# Three rules for the localization length near a band edge

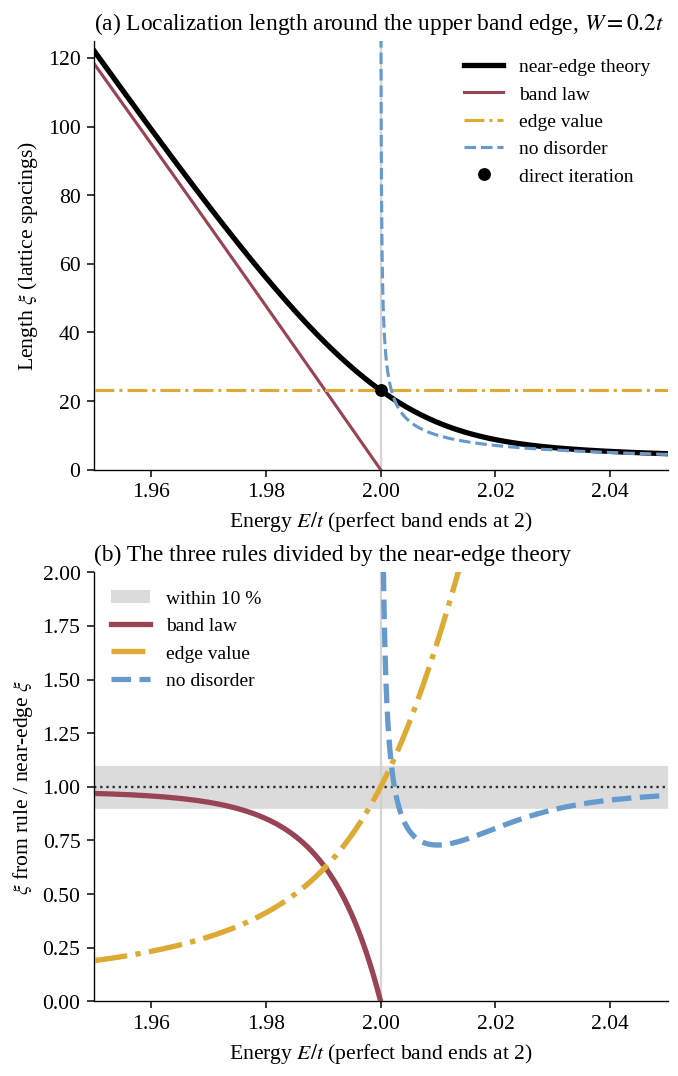

An electron hops with strength $t$ along a chain whose site energies $\varepsilon$ are random, uniform over a width $W=0.2t$. Its amplitude decays over a length $\xi$. Near the upper edge, for smooth $\psi$,

$$\psi''=\left(\frac{E}{t}-2-\frac{\varepsilon}{t}\right)\psi .$$

The black curve is the weak-disorder theory of this equation; direct iteration of the chain checks it at the edge.

**Inside the band**, waves travel at speed $v=\sqrt{4t^2-E^2}$ (with $\hbar$ and the spacing set to 1). Random backscattering gives $\xi=2v^2/\langle\varepsilon^2\rangle$. Slower waves localize sooner, so the red line falls to zero at the edge.

**Outside**, $\psi$ decays even without disorder, at a rate $\kappa\approx\sqrt{E/t-2}$. Hence the blue curve, $1/\kappa$, diverges at the edge.

**At the edge**, only the disorder bends $\psi$. Its random kicks add up to a slope of order $\psi/\xi$ when $\xi^3\langle\varepsilon^2\rangle/t^2\sim1$. With $\langle\varepsilon^2\rangle=W^2/12$, this gives a scale of $300^{1/3}\approx6.7$ spacings. The black dot supplies the missing prefactor: read its height and divide.

The same scale sets the width of the crossover. The term $E/t-2$ matters once it reaches about $1/6.7^2\approx0.022$. In panel (b), find where red leaves the grey band and where blue enters it for good: both distances from 2 are of this order. Between them, yellow is the best rule close to the edge, but it cuts through the band so steeply that it serves only a sliver of energies.

Blue also passes through the grey band just above 2, but only on its way from too long to too short. At the edge it diverges while black stays finite; farther out it lies below black, because there disorder *lengthens* the decay. Well outside the edge, where nodes are rare, the local growth rate $y=\psi'/\psi$ obeys $y'=\kappa^2-y^2-\varepsilon/t$. Averaging gives $\langle y^2\rangle=\kappa^2$, so any fluctuation forces $\langle y\rangle<\kappa$.